## Problem

A silicon wafer with a silica film of thickness $x$ lies at 1350 K in a fast argon flow whose O₂ partial pressure is 2 × 10⁻³ Pa. Oxygen thickens the film from below, while SiO evaporates from its outer surface. Find

1. the O₂ pressure above which a positive steady thickness exists,
2. the steady thickness at the stated pressure,
3. the relaxation time near that thickness, and a bound on the thickness change in a run of 3600 s.

**Growth data.** The film follows the Deal–Grove law, $B/(A+2x)$, with $B=bp$ and $B/A=lp$. Here $p$ is the O₂ pressure at the outer surface. The model takes the assumed values $b=$ 5 × 10⁻⁵ nm² s⁻¹ Pa⁻¹ and $l=$ 5 × 10⁻⁷ nm s⁻¹ Pa⁻¹.

**Loss data.** The assumed equilibrium constant of

$$\mathrm{SiO_2(s)\rightleftharpoons SiO(g)+\tfrac12 O_2(g)}$$

is $K=$ 2 × 10⁻¹⁸, for a standard pressure $p^\circ=$ 10⁵ Pa and unit silica activity. The assumed gas-transfer coefficient is $k=$ 0.1 m/s for both SiO and O₂, and the assumed molar volume of silica is $V=$ 27 cm³/mol.

**Premises.** The gases are ideal, the incoming argon carries no SiO, and the outer surface is at equilibrium. The film stays closed, and no SiO forms at the buried Si/SiO₂ interface. The silicon is thick enough to supply the reaction throughout.

## Solution, as margin comments

**Where the exponent −1/2 comes from.** Equilibrium at the outer surface gives

$$K=\frac{p_{\rm SiO}}{p^\circ}\left(\frac{p}{p^\circ}\right)^{1/2}
\quad\Rightarrow\quad p_{\rm SiO}=K\,(p^\circ)^{3/2}p^{-1/2}.$$

The flow removes $k\,p_{\rm SiO}/(RT)$ moles of SiO per area and time. Each mole takes one mole of SiO₂ from the film, so the thickness loss rate is

$$\frac{Vk\,p_{\rm SiO}}{RT}=c\,p^{-1/2},\qquad c=\frac{VkK(p^\circ)^{3/2}}{RT}.$$

With the data, $c=$ 1.52 × 10⁻¹¹ nm Pa$^{1/2}$ s⁻¹.

**Which pressure is $p$?** Growth consumes one O₂ per SiO₂, and decomposition returns half an O₂. In the steady state the net reaction is therefore $\mathrm{Si+\tfrac12O_2\to SiO}$: the film keeps its thickness while the silicon recedes. Equal transfer coefficients then give, for the pressure $p_g$ in the stream,

$$p_g-p=\tfrac12\,p_{\rm SiO}.$$

At the stated pressure this difference is 7.07 × 10⁻¹⁰ Pa. Replacing $p_g$ by $p_g-p_{\rm SiO}/2$ lowers the steady thickness found below by a fraction 8 × 10⁻⁷. The stream value is therefore used for $p$.

**What $A$ does when $B$ depends on pressure.** Dividing the two given relations yields $A=b/l$, in which the pressure cancels. Here $A=$ 100 nm. The film obeys

$$\frac{dx}{dt}=\frac{bp}{b/l+2x}-c\,p^{-1/2}.$$

**The steady thickness.** Setting the right side to zero gives $b/l+2x=bp^{3/2}/c$, hence

$$x_s=\frac b2\left(\frac{p^{3/2}}{c}-\frac1l\right).$$

**The threshold.** The bracket is positive precisely when $p^{3/2}>c/l$, that is, when

$$p>p_*=\left(\frac cl\right)^{2/3}.$$

The units are $(\mathrm{Pa}^{3/2})^{2/3}=\mathrm{Pa}$, and the value is

$p_*=$ **9.75 × 10⁻⁴ Pa**.

The parabolic coefficient $b$ is absent because growth tends to $lp$ as $x\to0$: oxygen then has no film to cross. For $p\le p_*$, growth at every $x>0$ is below $lp$, which itself does not exceed the loss. Every film then thins.

**The number for the film.** Inserting $c=lp_*^{3/2}$ gives a form in which the units are plain:

$$x_s=\frac A2\left[\left(\frac p{p_*}\right)^{3/2}-1\right].$$

The stated pressure is 2.05 times the threshold, so

$x_s=$ (50 nm) × (2.94 − 1) = **97.0 nm**.

**Why the film returns to this thickness.** Growth falls as $x$ rises, whereas the loss does not depend on $x$. A thinner film therefore grows and a thicker one shrinks. For a small deviation $\delta=x-x_s$, linearisation gives $d\delta/dt=-\delta/\tau$ with

$$\tau=\frac{(A+2x_s)^2}{2bp}=\frac{bp^2}{2c^2}.$$

The second form uses $A+2x_s=bp^{3/2}/c$. The units are nm²/(nm² s⁻¹) = s, and $\tau=$ **4.32 × 10¹¹ s**.

**What a finite run can show.** Above the threshold, growth and loss both lie between zero and $lp$ for $x>0$. Their difference is therefore smaller than $lp$ in magnitude, and in a run of duration $t$

$$|\Delta x|<lp\,t.$$

For 3600 s the bound is **3.60 × 10⁻⁶ nm**. In this model the run leaves the film close to its initial thickness, whatever that was. The threshold $p_*$ decides the long-time limit: a film of thickness $x_s$ above it, and no film at or below it.

The long-time thickness is zero up to $p_*$ and then rises ever more steeply with the O₂ pressure, reaching 97.0 nm at the stated pressure. The curve shows $x_s$ above the threshold and zero below it, with the temperature held at 1350 K and $b$, $l$, $K$, $k$ and $V$ at their values above.

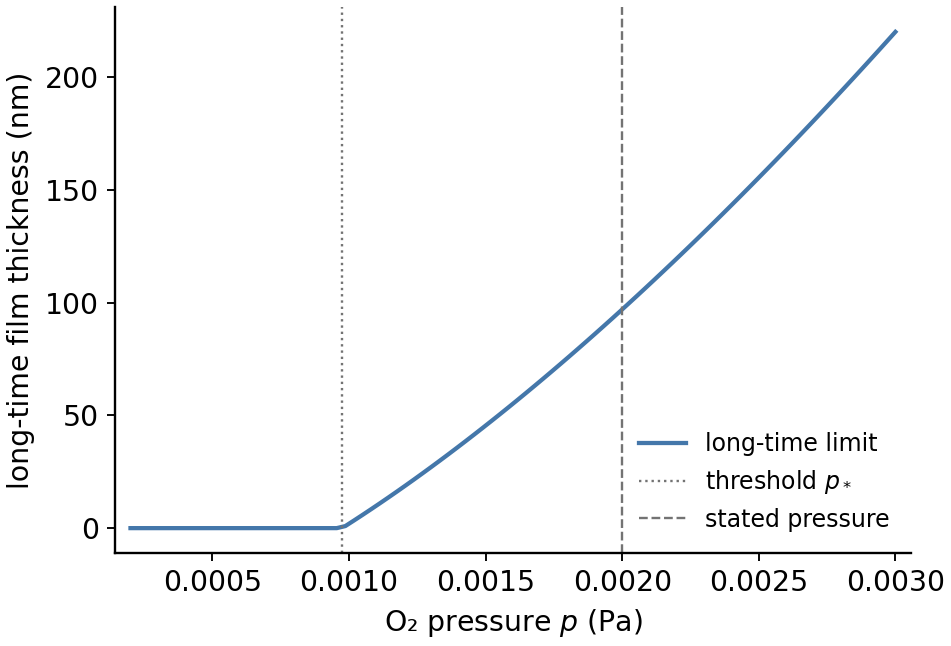

